Omega-model critical pressure for two-phase releases: limits and scaling

RESULTS

Premises. A fluid at rest at pressure p₀ and specific volume v₀ flows steadily, adiabatically and without friction through a horizontal converging nozzle. The phases share one velocity and stay in equilibrium. The volume obeys

v/v₀ = 1 + ω(p₀/p − 1), ω > 0.

Write r = p/p₀ at the choked throat, δ = 1 − r, and G for mass flow per throat area. Then

r² + (ω² − 2ω)(1 − r)² + 2ω² ln r + 2ω²(1 − r) = 0, (1)
G = r √(p₀/(ωv₀)). (2)

Equation (1) has one root in 0 < r < 1, and it rises with ω. With s = √(2ω) and a = (3/2)^(1/3):

Small ω: r = s − s² + …, G = √(2p₀/v₀) (1 − s + …).
Large ω: r = 1 − aω^(−2/3) + 1/ω + …, G = √(p₀/(ωv₀)) (1 − aω^(−2/3) + …).
At ω = 1: r = e^(−1/2) = 0.607.

The leading forms of r, namely s and 1, meet at ω = 1/2. So do those of G. The root there is r = 0.515.

ω is varied on a logarithmic scale, and the root r of (1) is plotted with its leading forms, s below ω = 1/2 and 1 above. The root stays below these forms, approaches them towards either end, and departs from them by the largest factor where they meet.

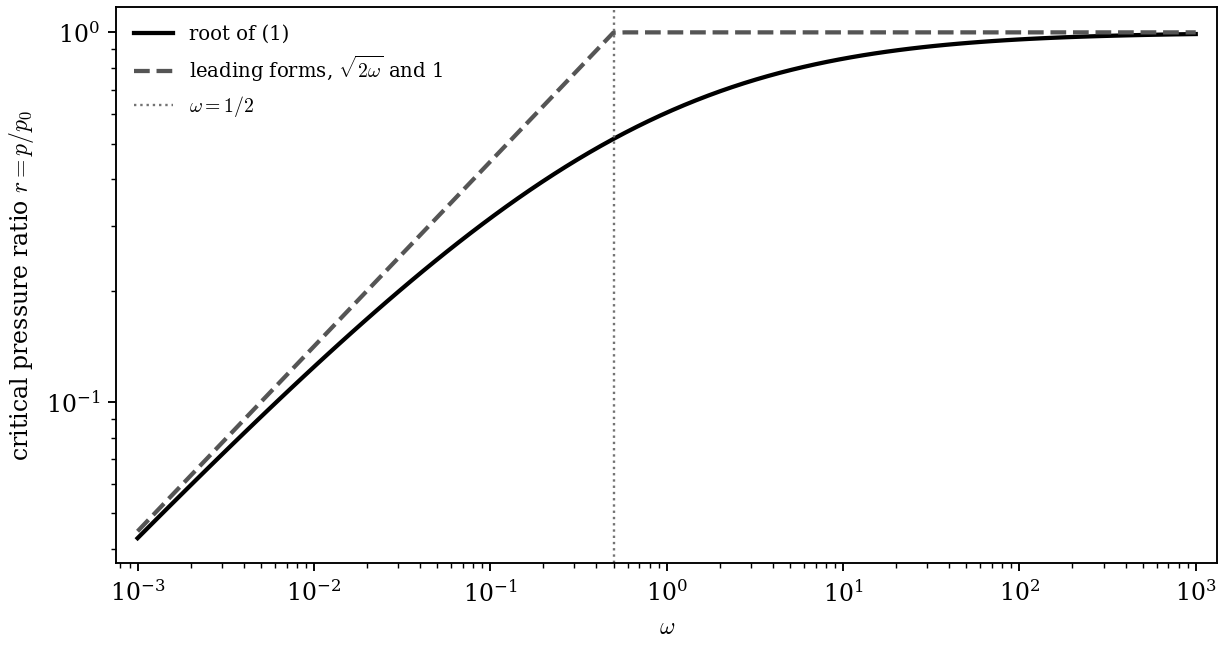

Back pressure p_b = b p₀ leaves the throat choked when b < r(ω), that is, when ω > W(b), where

W(b) = b² / {(1 − b)² + √[(1 − b)⁴ + b²K(b)]},
K(b) = −2 ln b − 2(1 − b) − (1 − b)². (3)

DIMENSIONAL ANALYSIS

The variables are G, p₀, v₀, p_b and the pure number ω. Since G²v₀/p₀ has no dimension, G = √(p₀/v₀) g(ω, b). In choked flow b drops out and g = r/√ω. At fixed ω, r is independent of p₀ and v₀, while G scales as √(p₀/v₀).

PROOF OF THE CHOKING EQUATION

The energy balance from rest gives velocity squared = 2∫v dp, taken from p to p₀. Dividing by v² gives

G²v₀/p₀ = 2J/V², J = (1 − ω)(1 − r) − ω ln r, V = 1 + ω(1/r − 1).

Call the left side of (1) F. Because dJ/dr = −V and r²V² − 2ωJ = F,

d(2J/V²)/dr = −2F/(r²V³), dF/dr = 2[r + ω(1 − r)]²/r > 0.

F climbs from −∞ at r → 0 to 1 at r = 1, so it vanishes once. There the flux changes from rising to falling with r, which is its maximum. Setting F = 0 gives 2J/V² = r²/ω, which is (2).

As a quadratic in ω, (1) reads Kω² + 2δ²ω − r² = 0. The series of ln(1 − δ) gives K = 2(δ³/3 + δ⁴/4 + …) > 0, so there is one positive root, ω = W(r). Thus r and ω correspond one to one and continuously. Since W → 0 as r → 0 and W → ∞ as r → 1, r rises with ω.

LIMITS IN ω

Small ω. Here r → 0, and (1) becomes r² = 2ω(1 − r)² plus terms of order ω² ln(1/r). Hence r = s(1 − r) up to a relative error of order s² ln(1/s), which gives r = s − s² + …. The correction is one tenth of the leading term at ω = 0.00500.

Large ω. Here δ → 0. Dividing (1) by ω² and expanding the logarithm gives

(2/3)δ³ + 2δ²/ω = 1/ω² + smaller terms.

The first and third terms balance at δ = aω^(−2/3). Inserting δ = aω^(−2/3) + k/ω gives 2a²k + 2a² = 0 at the next order, so k = −1. The correction to δ, relative to its leading term, has size ω^(−1/3)/a. It falls to one tenth at ω = 667.

LIMITS IN BACK PRESSURE

Expanding (3) gives the boundary of choking:

b → 0: W = (b²/2)(1 + 2b + …).
b → 1: W = √(3/2) (1 − b)^(−3/2) [1 − √(3/2) (1 − b)^(1/2) + …].

For ω < W(b) the throat pressure is p_b, and G²v₀/p₀ = 2J/V² at r = b. At fixed b and small ω this becomes

G = √[2(p₀ − p_b)/v₀] {1 − ω[1/b − 1 + ½ + ln b/(2(1 − b))] + …}.

Thus the limit ω → 0 at fixed b > 0 is unchoked liquid flow. The choked limit √(2p₀/v₀) requires b < r as both tend to zero.

INLET VAPOUR AND FLASHING

Let x be the inlet vapour mass fraction, v_f and v_g the inlet phase volumes, v_fg = v_g − v_f, h the heat of vaporisation and c the liquid heat capacity along saturation. Matching the slope dv/dp at the inlet gives

ω = (x v_g + B)/v₀, B = cT₀p₀(v_fg/h)², v₀ = v_f + x v_fg. (4)

Three premises enter: v_f is constant, v_g varies as 1/p, and the entropy of vaporisation keeps its inlet value h/T₀. Constant entropy then gives h dx = −c dT at the inlet. The Clapeyron equation gives dT/dp = T₀v_fg/h. Therefore dv/dp = −x v_g/p₀ − cT₀(v_fg/h)², and ω = −(p₀/v₀) dv/dp is (4).

With x₁ = v_f/v_fg and x₂ = B/v_g,

ω = (B/v_f)(1 + x/x₂)/(1 + x/x₁).

For x₁ < x₂, ω falls as x grows, with three regimes:

x ≪ x₁: ω = (B/v_f)[1 − x(1/x₁ − 1/x₂) + …].
x₁ ≪ x ≪ x₂: ω = [B/(v_fg x)](1 + x/x₂ − x₁/x + …).
x ≫ x₂, where x ≤ 1 permits it: ω = (v_g/v_fg)[1 + (x₂ − x₁)/x + …].

At x₁ the liquid and vapour occupy (1 − x₁)v_f and x₁v_g = (1 + x₁)v_f per unit mass of mixture, differing by 2x₁v_f. At x₂ flashing and expansion of the inlet vapour contribute equally to ω.

The flashing strength B has its own limits. As B → 0, ω tends to the inlet vapour volume fraction x v_g/v₀. For B ≫ x v_g, ω = (B/v₀)(1 + x v_g/B). For x = 0 and large ω, (2) tends to G = h/[v_fg√(cT₀)], in which p₀ no longer appears explicitly.

NUMBERS FOR A MODEL OF SATURATED AMMONIA

The model fluid stands in for saturated ammonia at T₀ = 300 K. Its assumed properties are p₀ = 1 MPa, v_f = 0.0017 m³/kg, v_g = 0.12 m³/kg, h = 1200 kJ/kg and c = 4.8 kJ/(kg K). The results belong to this model.

The crossovers are x₁ = 0.0144 and x₂ = 0.117. An inlet fraction x = 0.03 lies between them. Solving (1) with ω from (4) gives:

x = 0: ω = 8.23, r = 0.834, G = 7050 kg/(m² s)
x = 0.01: ω = 5.27, r = 0.795, G = 6450 kg/(m² s)
x = 0.03: ω = 3.35, r = 0.750, G = 5660 kg/(m² s)
x = 0.05: ω = 2.63, r = 0.724, G = 5120 kg/(m² s)

G falls down the list because r falls and ωv₀ = x v_g + B grows.

At x = 0.03 the critical pressure is 0.750 MPa. A back pressure of 0.1 MPa lies below it, so the throat is choked; the boundary for this back pressure is W = 0.00613. A throat of diameter 3 mm releases 40.0 g/s.

This case lies above the crossover ω = 1/2. The large-ω form with its correction gives r = 0.787, against the root 0.750. The correction to δ is 0.584 times the leading term, so the root of (1) is used for the release rate.

The linear law in 1/p can be tested at the throat by integrating the three premises behind (4) with c held constant. With z = p/p₀,

T/T₀ = 1 + (p₀/h)[v_g ln z − v_f(z − 1)],
x(z) = x − (cT₀/h) ln(T/T₀),
v = [1 − x(z)]v_f + x(z)v_g/z.

At z = r this path gives v/v₀ = 2.27, while the omega law gives 2.12.